\section*{Margin comments on the additive thermal budget}

\paragraph{The statement under comment.}
A dopant has concentration $C(x,t)$ in the half-space $x>0$, whose surface is the plane $x=0$. It passes through successive furnace steps. The diffusivity $D(t)$ varies with time but not with depth or concentration, and one and the same surface condition holds in all steps. Then the final profile depends on the temperature history only through
\begin{equation}
\Theta=\int_0^{t_{\rm end}}D(t)\,dt .
\label{budget}
\end{equation}
If step $i$ has constant diffusivity $D_i$ and duration $t_i$, this becomes
\begin{equation}
\Theta=D_1t_1+D_2t_2+\dots+D_nt_n ,
\label{sum}
\end{equation}
and the steps may be taken in any order. The quantity $\Theta$ is called the thermal budget here; it has the dimension of length squared.

\paragraph{The premises, in full.}
Inside the solid, Fick's law and conservation of dopant give
\begin{equation}
\frac{\partial C}{\partial t}=D(t)\,\frac{\partial^2C}{\partial x^2},\qquad x>0 .
\label{pde}
\end{equation}
The function $D(t)$ is positive, bounded and piecewise continuous, so it may jump between steps. The surface obeys one of two conditions, chosen once for the whole sequence:
\begin{align}
\text{sealed:}\quad &\partial C/\partial x=0 \ \text{at}\ x=0, \label{sealed}\\
\text{fixed:}\quad &C=C_s \ \text{at}\ x=0,\ \text{with the same constant } C_s \text{ in all steps.} \label{fixed}
\end{align}
The starting profile $f(x)$ is bounded, piecewise continuous and no larger than a constant times a decaying exponential at great depth. Admissible solutions decay with depth, together with their derivatives, fast enough for the integrals and partial integrations below. They approach $f$ in the mean-square sense as $t\to0$ and are continuous in that sense across jumps of $D$. Dopant is neither added nor removed between steps.

\paragraph{Why one may ``divide by $D(t)$''.}
The division is a change of clock. Define the running budget
\begin{equation}
\theta(t)=\int_0^tD(t')\,dt',\qquad \frac{d\theta}{dt}=D(t),
\label{clock}
\end{equation}
where the derivative is taken at points of continuity of $D$. Let $u(x,\theta)$ solve the reference problem
\begin{equation}
\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial x^2},\qquad u(x,0)=f(x),
\label{ref}
\end{equation}
with the chosen surface condition. This problem contains no diffusivity and no time. Now set $C(x,t)=u(x,\theta(t))$. The chain rule gives
\begin{equation}
\frac{\partial C}{\partial t}
=\frac{d\theta}{dt}\,\frac{\partial u}{\partial\theta}
=D(t)\,\frac{\partial^2u}{\partial x^2}
=D(t)\,\frac{\partial^2C}{\partial x^2},
\label{chain}
\end{equation}
which is (\ref{pde}). At a jump of $D$ the function $\theta(t)$ has a kink but no jump, so $C$ remains continuous.

\paragraph{Why the surface condition needs its own check.}
Equation (\ref{chain}) concerns the interior. At the surface, the sealed condition contains no time, and $\partial u/\partial x=0$ becomes $\partial C/\partial x=0$ without change. The fixed condition survives because $C_s$ is constant: $u(0,\theta)=C_s$ for every $\theta$ gives $C(0,t)=C_s$ for every $t$. The initial condition survives because $\theta(0)=0$. Thus $u(x,\theta(t))$ meets all the requirements placed on $C$.

\paragraph{Why it is the solution and not merely a solution.}
Suppose two admissible solutions share the same $f$, $D(t)$ and surface condition. Their difference $w$ obeys (\ref{pde}), and at the surface either $w=0$ or $\partial w/\partial x=0$. Partial integration gives
\begin{equation}
\frac{d}{dt}\int_0^\infty w^2dx
=2D\left[w\,\frac{\partial w}{\partial x}\right]_0^\infty
-2D\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2dx .
\label{energy}
\end{equation}
The bracket vanishes at the surface by either condition and at infinity by decay. The remaining term is not positive. The integral of $w^2$ therefore cannot grow; it starts from zero and cannot be negative, so it stays zero. The two solutions coincide, and the profile at the end is
\begin{equation}
C(x,t_{\rm end})=u(x,\Theta).
\label{main}
\end{equation}
Two histories with equal $\Theta$ lead to the same function of $x$. Splitting (\ref{budget}) at the ends of the steps gives (\ref{sum}), and a sum does not depend on the order of its terms. This proves the statement, given a solution of the reference problem. The next comment supplies that solution.

\paragraph{The reference solution written out.}
Let
\begin{equation}
G(z,\theta)=\frac{1}{\sqrt{4\pi\theta}}\,e^{-z^2/4\theta}.
\label{gauss}
\end{equation}
Direct differentiation gives
\begin{equation}
\frac{\partial G}{\partial\theta}
=\left(\frac{z^2}{4\theta^2}-\frac{1}{2\theta}\right)G
=\frac{\partial^2G}{\partial z^2}.
\end{equation}
Combine a source at depth $y$ with its mirror image at $-y$:
\begin{equation}
K_\pm(x,y;\theta)=G(x-y,\theta)\pm G(x+y,\theta).
\label{kernel}
\end{equation}
The plus sign makes $K$ even in $x$, so its slope vanishes at $x=0$. The minus sign makes it odd, so its value vanishes there. For the sealed surface,
\begin{equation}
u(x,\theta)=\int_0^\infty K_+(x,y;\theta)\,f(y)\,dy .
\label{usealed}
\end{equation}
For the fixed surface, the departure $u-C_s$ vanishes at $x=0$ and starts as $f-C_s$. Hence
\begin{equation}
u(x,\theta)=C_s+\int_0^\infty K_-(x,y;\theta)\,[f(y)-C_s]\,dy .
\label{ufixed}
\end{equation}
The integrals may be differentiated under the integral sign for $\theta>0$, because the Gaussian dominates the bounded factors. As $\theta\to0$ the Gaussian has unit area and shrinking width, which restores the starting profile.

The constant part of (\ref{ufixed}) is found from the areas of the two Gaussians over $y>0$, which are $\frac12[1+\operatorname{erf}(x/2\sqrt\theta)]$ and $\frac12[1-\operatorname{erf}(x/2\sqrt\theta)]$. Their difference is
\begin{equation}
\int_0^\infty K_-(x,y;\theta)\,dy=\operatorname{erf}\frac{x}{2\sqrt\theta}.
\label{erf}
\end{equation}
An initially empty solid therefore acquires the profile $C_s\operatorname{erfc}(x/2\sqrt\theta)$.

\paragraph{How the second step ``forgets'' where the first one ended.}
The second step starts from the output of the first, which in general is neither a thin sheet nor an empty solid. Additivity must therefore appear in the kernels themselves. Let the steps have budgets $\theta_1$ and $\theta_2$. Completing the square in $y$ gives
\begin{equation}
\frac{(x-y)^2}{4\theta_2}+\frac{(y-z)^2}{4\theta_1}
=\frac{(x-z)^2}{4(\theta_1+\theta_2)}
+\frac{\theta_1+\theta_2}{4\theta_1\theta_2}
\left(y-\frac{\theta_1x+\theta_2z}{\theta_1+\theta_2}\right)^2 .
\label{square}
\end{equation}
The integral over all $y$ of the exponential of minus the last term is $\sqrt{4\pi\theta_1\theta_2/(\theta_1+\theta_2)}$. Multiplication by the two prefactors $1/\sqrt{4\pi\theta_1}$ and $1/\sqrt{4\pi\theta_2}$ leaves $1/\sqrt{4\pi(\theta_1+\theta_2)}$, so
\begin{equation}
\int_{-\infty}^{\infty}G(x-y,\theta_2)\,G(y-z,\theta_1)\,dy=G(x-z,\theta_1+\theta_2).
\label{conv}
\end{equation}
In the half-space, the product $K_\pm(x,y;\theta_2)K_\pm(y,z;\theta_1)$ with equal signs is even in $y$: both factors are even or both are odd. Its integral over $y>0$ is half its integral over the whole line. Expanding the product gives four terms, and (\ref{conv}) turns them into two copies of $G(x-z,\theta_1+\theta_2)$ and two copies of $\pm G(x+z,\theta_1+\theta_2)$. The factor one half removes the duplication:
\begin{equation}
\int_0^\infty K_\pm(x,y;\theta_2)K_\pm(y,z;\theta_1)\,dy
=K_\pm(x,z;\theta_1+\theta_2).
\label{semi}
\end{equation}
The right side is symmetric in the two budgets. For the fixed surface the same rule acts on the departure from $C_s$, which is why $C_s$ must not change.

\paragraph{``Fixed'' means fixed at one value.}
Let an empty solid receive surface concentration $C_1$ during budget $\theta_1$, then $C_2$ during $\theta_2$. By linearity, $C_1$ acts throughout and the increment $C_2-C_1$ acts during the second step:
\begin{equation}
C(x)=C_1\operatorname{erfc}\frac{x}{2\sqrt{\theta_1+\theta_2}}
+(C_2-C_1)\operatorname{erfc}\frac{x}{2\sqrt{\theta_2}} .
\label{change}
\end{equation}
At $x=0$ this equals $C_2$. In the reverse order the surface ends at $C_1$. If the two values differ, the order leaves its mark although $\theta_1+\theta_2$ is unchanged.

\paragraph{``Sealed or fixed'' means one of them throughout.}
Take an empty solid, hold its surface at $C_s$ during budget $\theta_1$, then seal it during $\theta_2$. The first step produces $C_s\operatorname{erfc}(y/2\sqrt{\theta_1})$. Inserting this into (\ref{usealed}) at $x=0$, with $y=2\sqrt{\theta_2}\,s$ and $a=\sqrt{\theta_2/\theta_1}$, gives
\begin{equation}
\frac{C(0)}{C_s}=I(a)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2}\operatorname{erfc}(as)\,ds .
\label{mixed}
\end{equation}
Differentiation with respect to $a$ leaves an elementary integral:
\begin{equation}
\frac{dI}{da}=-\frac4\pi\int_0^\infty s\,e^{-(1+a^2)s^2}ds=-\frac{2}{\pi(1+a^2)},
\qquad I(0)=1 .
\end{equation}
Integration from zero to $a$ yields
\begin{equation}
\frac{C(0)}{C_s}=1-\frac2\pi\arctan a=\frac2\pi\arctan\sqrt{\frac{\theta_1}{\theta_2}}<1 .
\label{arctan}
\end{equation}
In the reverse order the sealed step acts on an empty solid and changes nothing; the other step then leaves the surface at $C_s$. Predeposition and sealed drive-in therefore cannot be exchanged. Budgets may be added within each of these stages, but not across the change of surface condition.

\paragraph{A surface that leaks.}
Suppose dopant leaves at a rate $kC$ per unit area, with $k\ge0$. Equating this loss to the diffusive flux toward the surface gives $D\,\partial C/\partial x=kC$ at $x=0$. On the budget clock the condition reads
\begin{equation}
\frac{\partial u}{\partial x}=\frac{k}{D}\,u\qquad\text{at }x=0 .
\label{leak}
\end{equation}
If $k/D$ is constant over the sequence, the reference problem is again free of the history and the argument carries over. The bracket in (\ref{energy}) then contributes $-2k\,w^2(0,t)$, which is not positive, so uniqueness holds too. If $k/D$ changes with temperature, the history enters through (\ref{leak}).

\paragraph{Can two different budgets give the same profile?}
Not with a sealed surface and a nonzero dose. The dose $M=\int_0^\infty C\,dx$ is constant, because no dopant crosses either end. Two partial integrations give
\begin{equation}
\frac{d}{dt}\int_0^\infty x^2C\,dx
=D\int_0^\infty x^2\frac{\partial^2C}{\partial x^2}\,dx=2D\,M .
\end{equation}
Division by $M$ and integration over time yield
\begin{equation}
\langle x^2\rangle_{\rm end}=\langle x^2\rangle_{\rm start}+2\Theta .
\label{moment}
\end{equation}
The start and end profiles thus determine $\Theta$. Equation (\ref{moment}) also shows what is added: squares of lengths. With $L_i=2\sqrt{D_it_i}$, the combined length obeys $L^2=L_1^2+L_2^2+\dots$, whereas the lengths themselves do not add.

\paragraph{Why a ramp cannot be replaced by its mean temperature.}
Let $D(T)=D_0e^{-E/k_BT}$, with constant $D_0$ and activation energy $E>0$. Then
\begin{equation}
\frac{d^2D}{dT^2}=D\left(\frac{E^2}{k_B^2T^4}-\frac{2E}{k_BT^3}\right),
\label{convex}
\end{equation}
which is positive for $T<E/2k_B$. In that range $D(T)$ is strictly convex. By Jensen's inequality, the time average of $D$ over a ramp exceeds $D$ at the average temperature. The budget requires the former. For a linear ramp of duration $\tau$ from $T_a$ to $T_h$,
\begin{equation}
\theta_r=\tau D_0\int_0^1\exp\left[-\frac{E}{k_B\,(T_a+(T_h-T_a)s)}\right]ds .
\label{ramp}
\end{equation}
Replacing $s$ by $1-s$ shows that a cooling ramp between the same temperatures in the same time has the same budget.

\paragraph{Numerical illustration: a gallium profile through three furnace runs.}
Consider a model semiconductor for a power device, doped with gallium and sealed at the surface. Its diffusivity follows the Arrhenius law with assumed parameters $D_0=$ 0.4 cm$^2$/s and $E=$ 3.4 eV. The starting profile is a half-Gaussian of assumed dose $Q=$ 10¹⁵ cm$^{-2}$ and assumed initial budget $\Theta_0=$ 1 $\mu$m$^2$:
\begin{equation}
f(x)=\frac{Q}{\sqrt{\pi\Theta_0}}\,e^{-x^2/4\Theta_0}=Q\,K_+(x,0;\Theta_0)
\label{start}
\end{equation}
The opposite background doping is uniform, with assumed concentration $C_B=$ 10¹⁴ cm$^{-3}$, and is taken as immobile. All numerical results below belong to this model.

Each run heats the wafer linearly from 900 $^\circ$C to 1200 $^\circ$C in 3600 s, holds it there, and cools it linearly to the starting temperature in the same time. The holds last 14400 s, 36000 s and 21600 s. The clock runs during these cycles; between them the profile is taken as unchanged.

At the hold temperature the diffusivity is $D_h=$ 93.4 nm$^2$/s. One ramp contributes $\theta_r=$ 0.0575 $\mu$m$^2$ by (\ref{ramp}). Using $D$ at the mean ramp temperature would give the smaller value 0.0161 $\mu$m$^2$, in accord with (\ref{convex}). A run with hold time $t_i$ has budget $\theta_i=D_ht_i+2\theta_r$:
\begin{center}
\begin{tabular}{ccc}
Run & Hold (s) & Budget ($\mu$m$^2$)\\
1 & 14400 & 1.46\\
2 & 36000 & 3.48\\
3 & 21600 & 2.13
\end{tabular}
\end{center}
The sum is $\Theta=$ 7.07 $\mu$m$^2$. A single hold at $D_h$ without ramps would need $\Theta/D_h=$ 7.57 × 10⁴ s to produce the same profile.

By (\ref{semi}) with $z=0$, the profile remains a half-Gaussian, with $S=\Theta_0+\Theta$ in place of $\Theta_0$:
\begin{equation}
C(x)=\frac{Q}{\sqrt{\pi S}}\,e^{-x^2/4S}.
\label{final}
\end{equation}
The junction lies where $C(x_j)=C_B$. Taking logarithms gives
\begin{equation}
x_j=2\sqrt{S\,\ln\frac{Q}{C_B\sqrt{\pi S}}} .
\label{junction}
\end{equation}
Here $S=$ 8.07 $\mu$m$^2$. The surface concentration is 1.99 × 10¹⁸ cm$^{-3}$, and the junction depth is $x_j=$ 17.87 $\mu$m. Leaving out the ramps would lower the calculated depth to 17.51 $\mu$m.

The order can be followed directly. If run 1 comes first, the junction after that run lies at 10.2 $\mu$m; if run 2 comes first, it lies at 13.5 $\mu$m. The intermediate profiles differ because their accumulated budgets differ. After all three runs, every order gives the same $S$, the same profile (\ref{final}) and the same junction depth of 17.87 $\mu$m.

The background concentration $C_B$ is varied in the plot of junction depth, while the dose $Q=$ 10¹⁵ cm$^{-2}$, the initial budget $\Theta_0=$ 1 $\mu$m$^2$ and the three furnace cycles are held fixed. The two lower curves differ because the first run may be run 1 or run 2; after all three runs a single curve holds for every order. All three depths decrease as the background concentration rises.

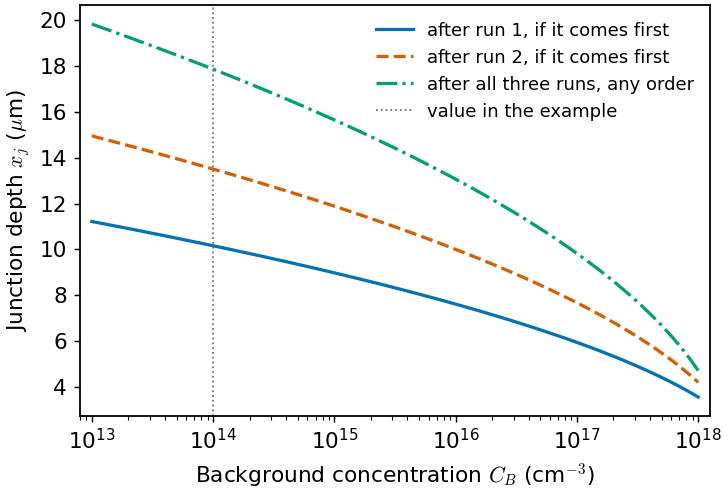

